The shortest uniformly adiabatic taper between a III-V mesa and a silicon waveguide

A III-V mesa and a silicon waveguide that lie close together share their light through two supermodes. If the width of one guide changes along the direction of travel so that the guides sweep through phase matching, from far on one side to far on the other, one supermode moves from the mesa into the silicon, and the light can follow it. A change made over a finite length also feeds the other supermode. We shall derive the shortest taper that keeps the rate of change within one fixed local bound, and tie that bound to the stray power that is tolerated. At each pause, work out an answer before reading on.

1. Premises and conventions

Premise 1 (two modes). Light of vacuum wavelength λ travels in the +z direction with the time factor exp(−iωt). At each z the field is a superposition of two orthogonal modes: mode 1 of the mesa and mode 2 of the silicon guide. Their amplitudes A₁ and A₂ are scaled so that |A₁|² and |A₂|² are fractions of the input power. There is no gain, absorption, reflection or radiation.

Premise 2 (coupled modes). With a prime for d/dz, the amplitudes obey

A₁′ = iβ₁A₁ + iκA₂,
A₂′ = iκA₁ + iβ₂A₂.   (1)

The propagation constants β₁ = 2πn₁/λ and β₂ = 2πn₂/λ are real. The effective indices n₁ and n₂ may depend on z through the widths of the guides.

Premise 3 (constant coupling). The coupling coefficient κ is real, positive and independent of z.

Premise 4 (the sweep). The half-mismatch

δ(z) = (β₁ − β₂)/2

is continuous and piecewise continuously differentiable. It runs from δ₀ > 0 at the entrance z = 0 to −δ₀ at the exit z = ℓ.

Premise 5 (launch and tolerance). The light enters in the local supermode with the larger propagation constant, which Section 2 constructs. Power in the other supermode is called stray. The tolerance ε, with 0 < ε < 1, is the largest stray fraction allowed at any point of the taper.

Pause and predict. Equation (1) contains two propagation constants. Can their mean affect how the power is shared between the guides?

It cannot. Put βₘ = (β₁ + β₂)/2 and write each amplitude as Aⱼ = aⱼ exp(i∫βₘ dz), with the integral taken from 0 to z. The derivative of the exponential supplies a term iβₘAⱼ, which cancels the same term on the right of (1), because β₁ = βₘ + δ and β₂ = βₘ − δ. For the column vector a = (a₁, a₂) there remains

a′ = iMa,   M = [[δ, κ], [κ, −δ]],   (2)

where a matrix is listed row by row. The factor that was removed has modulus 1, so |aⱼ|² = |Aⱼ|². Since M is real and symmetric, the derivative of a†a is a†(−iM + iM)a = 0, where † denotes the conjugate transpose. The total power therefore stays equal to 1.

2. The local supermodes

The local supermodes at z are the eigenvectors of M at that z. An eigenvalue μ satisfies det(M − μ) = μ² − δ² − κ² = 0, so μ = ±S with

S = √(δ² + κ²).   (3)

The supermodes have the propagation constants βₘ + S and βₘ − S. Their splitting 2S is smallest at the phase-matched point δ = 0, where it equals 2κ.

By (3), the pair (δ/S, κ/S) lies on the unit circle, and its second entry is positive. We can therefore define a mixing angle θ between 0 and π/2 by

cos 2θ = δ/S,   sin 2θ = κ/S.   (4)

Division gives δ = κ cot 2θ, so a profile θ(z) and a profile δ(z) carry the same information. The matrix becomes M = S [[cos 2θ, sin 2θ], [sin 2θ, −cos 2θ]], and its orthonormal eigenvectors are

v₊ = (cos θ, sin θ),   v₋ = (−sin θ, cos θ).   (5)

To verify the first, multiply out and use the subtraction formulas for cosine and sine:

Mv₊ = S (cos 2θ cos θ + sin 2θ sin θ, sin 2θ cos θ − cos 2θ sin θ) = S (cos θ, sin θ).

The same steps give Mv₋ = S (sin θ, −cos θ) = −Sv₋. The launched supermode of Premise 5 is v₊.

Pause and predict. As δ falls from large positive to large negative values, where does the power of v₊ go?

The share of v₊ in the mesa is cos²θ and its share in the silicon is sin²θ. For δ → +∞, equation (4) gives θ → 0, and the supermode lies in the mesa. At δ = 0 we have θ = π/4 and equal shares. For δ → −∞ we have θ → π/2, and the supermode lies in the silicon. Light that stays in v₊ is thus carried from one guide to the other.

With finite δ₀ the angle starts at θ₀, where tan 2θ₀ = κ/δ₀, and ends at π/2 − θ₀. The net angle turned is

Δθ = π/2 − 2θ₀.   (6)

We use the term full transfer for the limit δ₀ → ∞, in which θ₀ → 0 and Δθ → π/2.

3. What drives power into the wrong supermode

Expand the field in the local supermodes:

a = b₊v₊ + b₋v₋.

Because the basis is orthonormal, |b₊|² + |b₋|² = 1. The stray power is P₋ = |b₋|², and Premise 5 sets b₊(0) = 1 and b₋(0) = 0.

Pause and predict. The matrix M is diagonal in this basis. What term can still couple b₊ to b₋?

The basis itself depends on z. Differentiating (5) gives v₊′ = θ′v₋ and v₋′ = −θ′v₊. The product rule then yields

a′ = (b₊′ − θ′b₋) v₊ + (b₋′ + θ′b₊) v₋.

The right side of (2) is iSb₊v₊ − iSb₋v₋. Equating the coefficients of v₊ and of v₋ gives

b₊′ = iSb₊ + θ′b₋,
b₋′ = −iSb₋ − θ′b₊.   (7)

No term has been dropped between (2) and (7). Where θ′ = 0, each amplitude turns in phase and keeps its modulus. Where θ′ ≠ 0, the supermodes exchange power.

4. The adiabaticity ratio

Equations (7) contain two rates, both with the dimension of an inverse length. The rate θ′ feeds the stray amplitude. The rate S turns the phases of the two amplitudes in opposite senses, so that contributions fed in at different places can cancel.

Pause and predict. Find a new coordinate along the taper in which these two rates merge into one dimensionless quantity.

Measure distance by accumulated phase:

φ(z) = ∫ S dz, taken from 0 to z.

Since S ≥ κ > 0, φ increases with z and can serve as a coordinate. Dividing (7) by S gives, for b = (b₊, b₋),

db/dφ = Kb,   K = [[i, γ], [−γ, −i]],   (8)

with the adiabaticity ratio

γ = θ′/S.   (9)

In this convention θ′ is compared with S, which is half the splitting of the supermodes.

To express γ through the mismatch, differentiate δ = κ cot 2θ. This gives δ′ = −2κθ′/sin²2θ, which by (4) equals −2S²θ′/κ. Hence θ′ = −κδ′/(2S²), and

γ = −κδ′ / [2(δ² + κ²)^(3/2)].   (10)

A falling mismatch has positive γ. For a given slope δ′, the size of γ is greatest at phase matching and decreases as |δ|⁻³ for large |δ|.

We call a taper uniformly adiabatic with bound g if

|γ(z)| ≤ g   (11)

along its whole length, with one and the same positive number g. Two tasks remain: to connect g with the tolerance ε, and to find the shortest profile that obeys (11).

5. Stray power at constant ratio

Consider a taper that runs at the bound, γ = g, from entrance to exit. The matrix K is then constant, although δ and S vary with z.

Pause and predict. Does the stray power grow steadily along such a taper, settle at a constant value, or oscillate? Squaring K will tell you.

Each diagonal entry of K² is −1 − g², and each off-diagonal entry is ig − ig = 0. Thus K² = −W² times the unit matrix, where W = √(1 + g²). In the power series of exp(Kφ) the even terms then sum to a cosine and the odd terms to a sine:

exp(Kφ) = cos(Wφ) + (K/W) sin(Wφ),   (12)

the first term being a multiple of the unit matrix. Applied to the initial vector (1, 0), this gives

b₊ = cos(Wφ) + (i/W) sin(Wφ),
b₋ = −(g/W) sin(Wφ).   (13)

The stray power is therefore

P₋ = [g²/(1 + g²)] sin²(Wφ).   (14)

It oscillates between zero and the ceiling g²/(1 + g²), and the ceiling does not rise with distance. Setting the ceiling equal to the tolerance gives g² = ε(1 + g²), or

g = √[ε/(1 − ε)].   (15)

With this choice, g/W = √ε and 1/W = √(1 − ε). Moreover dθ/dφ = θ′/S = g, so φ = (θ − θ₀)/g. Equation (14) becomes

P₋ = ε sin²[(θ − θ₀)/√ε].   (16)

At the exit the argument of the sine has the value

u = Δθ/√ε.   (17)

From here on we require √ε ≤ 2Δθ/π. This makes u ≥ π/2, so that the stray power reaches its ceiling within the taper. At full transfer the requirement is met by every ε below 1.

Pause and predict. Could a constant ratio larger than (15) still respect the tolerance?

It could not. A larger ratio has a ceiling ε₁ > ε, and its exit argument is u₁ = Δθ/√ε₁. If u₁ ≥ π/2, the ceiling is reached and the tolerance is broken. If u₁ < π/2, Jordan's inequality sin u₁ > 2u₁/π, valid between 0 and π/2, gives an exit stray power greater than ε₁(2u₁/π)² = (2Δθ/π)². That is at least ε, so the tolerance is broken again. Equation (15) is thus the largest constant ratio that the tolerance permits, and we adopt it as the bound in (11).

6. The shortest length

Now admit any profile that satisfies Premise 4 and the bound (11), whether it is monotonic or not.

Pause and predict. Find a function of θ whose derivative with respect to z is a constant times γ. Use θ′ = γS together with S = κ/sin 2θ.

The two relations combine into θ′ sin 2θ = κγ. The left side is the derivative of −(1/2) cos 2θ. With the abbreviation x = cos 2θ = δ/S we obtain

x′ = −2κγ.   (18)

The variable x starts at

x₀ = δ₀/√(δ₀² + κ²)

and ends at −x₀. Integrate (18) from entrance to exit. By Premise 3 the factor κ comes out of the integral, and

x₀ = κ ∫ γ dz ≤ κgℓ,

where the last step uses γ ≤ g. Every uniformly adiabatic taper therefore has

ℓ ≥ x₀/(κg).   (19)

Equality requires the integral of g − γ to vanish. This integrand is piecewise continuous and nowhere negative, so it must vanish on every piece. The shortest taper is consequently unique, and it is the taper with γ = g throughout. Section 5 has solved for the light in this very taper and has shown that it respects the tolerance.

At full transfer x₀ → 1. We call the shortest length in this limit L, and insert (15):

L = 1/(κg) = √(1 − ε)/(κ√ε).   (20)

For finite δ₀ the shortest length is

ℓ = x₀L.   (21)

For ε ≪ 1 the factor √(1 − ε) tends to 1, and L takes the form

L ≈ L* = 1/(κ√ε).   (22)

Pause and predict. Does L* err on the safe side, and by how much?

The relative difference is (L* − L)/L* = 1 − √(1 − ε) = ε/[1 + √(1 − ε)], which lies between 0 and ε. So L* is the longer of the two. A full-transfer taper of constant ratio and length L* has γ = √ε, and by (14) its ceiling is ε/(1 + ε), which is below the tolerance. Equation (22) also gives the cost of a tighter design: dividing ε by 4 doubles L*, and doubling κ halves it.

7. The profile

With γ = g = 1/(κL), equation (18) reads x′ = −2/L. Integration from the entrance gives

cos 2θ = x₀ − 2z/L,   δ = κ cot 2θ.   (23)

Since sin 2θ is positive, it equals √(1 − x²), and the mismatch can be written δ = κx/√(1 − x²). At full transfer these relations become

cos 2θ = 1 − 2z/L,
δ(z) = κ cot 2θ = κ(L − 2z) / [2√(z(L − z))],   (24)

where we used 1 − (1 − 2z/L)² = 4z(L − z)/L².

Pause and predict. How does the silicon share of the launched supermode vary along the taper (24)?

The share is sin²θ = (1 − cos 2θ)/2 = z/L. The shortest taper moves the supermode into the silicon at a constant rate: equal lengths hand over equal shares.

The mismatch, by contrast, changes unevenly. Equation (10) with γ = g gives δ′ = −2gS³/κ. The slope is gentlest at phase matching, where it equals −2gκ², and steepens toward both ends. The region |δ| ≤ κ corresponds to |x| ≤ 1/√2. Because x is linear in z, this region takes up the fraction 1/√2 of the length L.

The profile (24) diverges at z = 0 and z = L, so it is to be read as the limit of the finite tapers (23). To see the connection, write x₀ − 2z/L as 1 − 2(z + z₀)/L with z₀ = (1 − x₀)L/2. Each finite taper is the curve (24) with a piece of length z₀ cut from each end. The accumulated phase Δθ/g stays finite in the limit and tends to π/(2g), so the amplitudes (13) have a well-defined limit too.

8. What arrives in the silicon

Pause and predict. If the stray power happens to vanish at the exit of a finite taper, is all the light in the silicon?

No. At the exit θ = π/2 − θ₀, and v₊ still has the share sin²θ₀ in the mesa. In general this tail interferes with the stray supermode. From (5), the mesa amplitude is a₁ = b₊ cos θ − b₋ sin θ, which at the exit becomes

a₁ = b₊ sin θ₀ − b₋ cos θ₀.

By (13), (15) and (17), the exit amplitudes are b₊ = cos u + i√(1 − ε) sin u and b₋ = −√ε sin u. Adding the squares of the real and imaginary parts of a₁ gives the power left in the mesa:

P₁ = (sin θ₀ cos u + √ε cos θ₀ sin u)² + (1 − ε) sin²θ₀ sin²u.   (25)

The power in the silicon is P₂ = 1 − P₁. The triangle inequality, with |b₊| ≤ 1 and |b₋| ≤ √ε, gives a bound that does not depend on the phase u:

P₁ ≤ (sin θ₀ + √ε)².   (26)

At full transfer θ₀ → 0, and (25) reduces to

P₁ = ε sin²[π/(2√ε)].

The taper (24) therefore delivers at least the fraction 1 − ε of the input power to the silicon.

9. What the word shortest covers

Three short calculations mark out the content of the result.

Pause and predict. How long must a taper with linearly falling mismatch be in order to obey the same bound (11)?

Let δ = δ₀(1 − 2z/ℓₗᵢₙ), so that δ′ = −2δ₀/ℓₗᵢₙ. By (10) the ratio is greatest at δ = 0, where it equals δ₀/(κ²ℓₗᵢₙ). Setting this equal to g gives

ℓₗᵢₙ = δ₀/(gκ²),   ℓₗᵢₙ/ℓ = √(1 + δ₀²/κ²),   (27)

with ℓ from (21). The linear profile keeps, over its whole length, the slope that the bound demands at phase matching. Its length grows without limit as δ₀ increases, whereas ℓ stays below L. This comparison is made at equal bound g on the local ratio.

Pause and predict. Does every profile that obeys (11) keep the stray power within ε?

It does not, as a taper with a pause in it shows. First run at γ = g until Wφ = π/2. By (12) this stretch multiplies b by K/W, and it turns (1, 0) into (i/W, −g/W). Next hold δ constant over a phase interval of π/2. By (8) with γ = 0, this multiplies b₊ by i and b₋ by −i, giving (−1/W, ig/W). Then repeat the first stretch. The stray amplitude becomes

b₋ = [−g(−1/W) − i(ig/W)]/W = 2g/W²,

and the stray power is 4g²/W⁴ = 4ε(1 − ε). The two stretches together turn θ by π√ε, so they fit into the taper when π√ε ≤ Δθ. That condition implies ε < 1/4, and the stray power then exceeds 3ε. The length bound (19) thus holds for the whole class (11), while the guarantee P₋ ≤ ε has been proved for its shortest member, the taper of constant ratio.

Pause and predict. Can the equations (2) transfer the power in a length below L if Premises 4 and 5 are given up?

They can. Take δ = 0 everywhere and launch a = (1, 0). The solution of (2) is a = (cos κz, i sin κz), and the transfer is complete at z = π/(2κ). This is less than L whenever g < 2/π. Here, however, θ = π/4, and the launched field has half its power in each supermode. The length x₀L, which tends to L at full transfer, is the minimum for tapers that satisfy Premises 1 to 5 and the bound (11).

The result can now be stated in full. Under Premises 1 to 5, with √ε ≤ 2Δθ/π and the bound g = √[ε/(1 − ε)], the shortest uniformly adiabatic taper is (23), its length is x₀L, and its stray power nowhere exceeds ε. At full transfer it has δ(z) = κ cot 2θ with cos 2θ = 1 − 2z/L, and L = √(1 − ε)/(κ√ε), which becomes 1/(κ√ε) for ε ≪ 1.

10. Numerical illustration: a quantum-dot mesa on silicon at 1310 nm

Take a model quantum-dot mesa above a silicon guide of fixed width, at λ = 1310 nm, with the tolerance ε = 0.01. The photon energy, 0.946 eV, lies below the silicon band gap of 1.12 eV at 300 K (compiled value, Wing 2021), so one photon does not bridge that gap. We assume that both guides are free of loss and gain along the taper, as Premise 1 demands.

The following parameters are assumed, and the results belong to the model they define. At phase matching, the effective indices of the two supermodes differ by an assumed Δnₛ = 0.02, and the coupling keeps the corresponding value at every width. The difference n₁ − n₂ runs from an assumed +0.2 to −0.2. It depends linearly on the mesa width w,

n₁ − n₂ = s(w − wₘ),

with an assumed slope s = 0.2 per µm and an assumed phase-matching width wₘ = 1.5 µm.

Pause and predict. Convert the index differences into κ and δ₀, and estimate the length from (22).

At phase matching the splitting is 2κ = 2πΔnₛ/λ. Therefore

κ = πΔnₛ/λ = 0.0480 µm⁻¹.

Likewise δ = π(n₁ − n₂)/λ, which gives δ₀ = 0.480 µm⁻¹ and δ₀/κ = 10. The entrance angle is θ₀ = 0.0498 rad and the angle turned is Δθ = 1.471 rad. The requirement √ε ≤ 2Δθ/π is met, since the left side is 0.100 and the right side is 0.937.

Equation (15) gives g = 0.1005. The full-transfer length (20) is L = 207.4 µm, and its small-ε form (22) is L* = 208.5 µm. With x₀ = 0.9950, the finite taper has the length

ℓ = x₀L = 206.4 µm.

To draw the mesa, use (23) in the form x = x₀(1 − 2z/ℓ). The index difference is then n₁ − n₂ = Δnₛ x/√(1 − x²), the width is w = wₘ + (n₁ − n₂)/s, and the silicon share of the launched supermode is (1 − x)/2.

z/ℓ | z (µm) | n₁ − n₂ | w (µm) | silicon share
0 | 0 | +0.2000 | 2.500 | 0.002
1/20 | 10.3 | +0.0402 | 1.701 | 0.052
1/4 | 51.6 | +0.0115 | 1.557 | 0.251
1/2 | 103.2 | 0 | 1.500 | 1/2
3/4 | 154.8 | −0.0115 | 1.443 | 0.749
19/20 | 196.1 | −0.0402 | 1.299 | 0.948
1 | 206.4 | −0.2000 | 0.500 | 0.998

The mesa narrows by 0.799 µm in the first twentieth of the taper. That is more than the 0.115 µm by which it narrows over the entire central half, where the guides are near phase matching. A mesa with straight edges has a linear mismatch in this model, and by (27) it would need 2074 µm to obey the same bound, which is 10.05 times as long.

Compared with a straight-edged mesa of the same length and end widths, the shortest taper narrows faster at both ends and more slowly near phase matching, as the plot of w against z/ℓ shows for ε = 0.01 and ℓ = 206.4 µm. That straight mesa crosses wₘ too steeply, and its ratio γ there is 10.05 times the bound g. The straight mesa that obeys the bound, centered on the same point, is tangent to the shortest taper at phase matching, and only the central part of its 2074 µm fits into the plot.

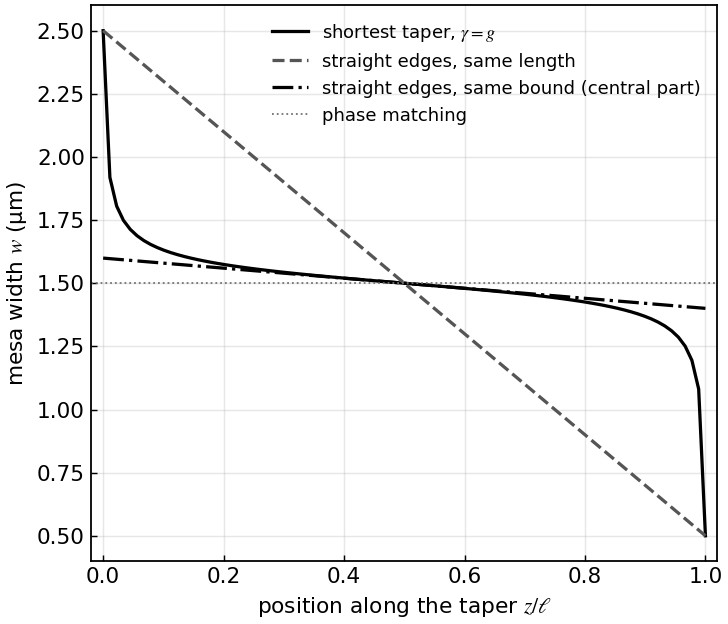

Pause and predict. The stray power peaks at 1 percent inside the taper. Which further quantity fixes its value at the exit?

It is the phase (17), here u = 14.71 rad. Equation (16) gives an exit stray power of 0.705 percent. The tail of the launched supermode in the mesa is sin²θ₀ = 0.248 percent. Equation (25) combines the two amplitudes with their phases and leaves P₁ = 0.496 percent in the mesa, within the bound of 2.24 percent set by (26). The model taper, 206.4 µm long, thus delivers 99.5 percent of the input power to the silicon guide.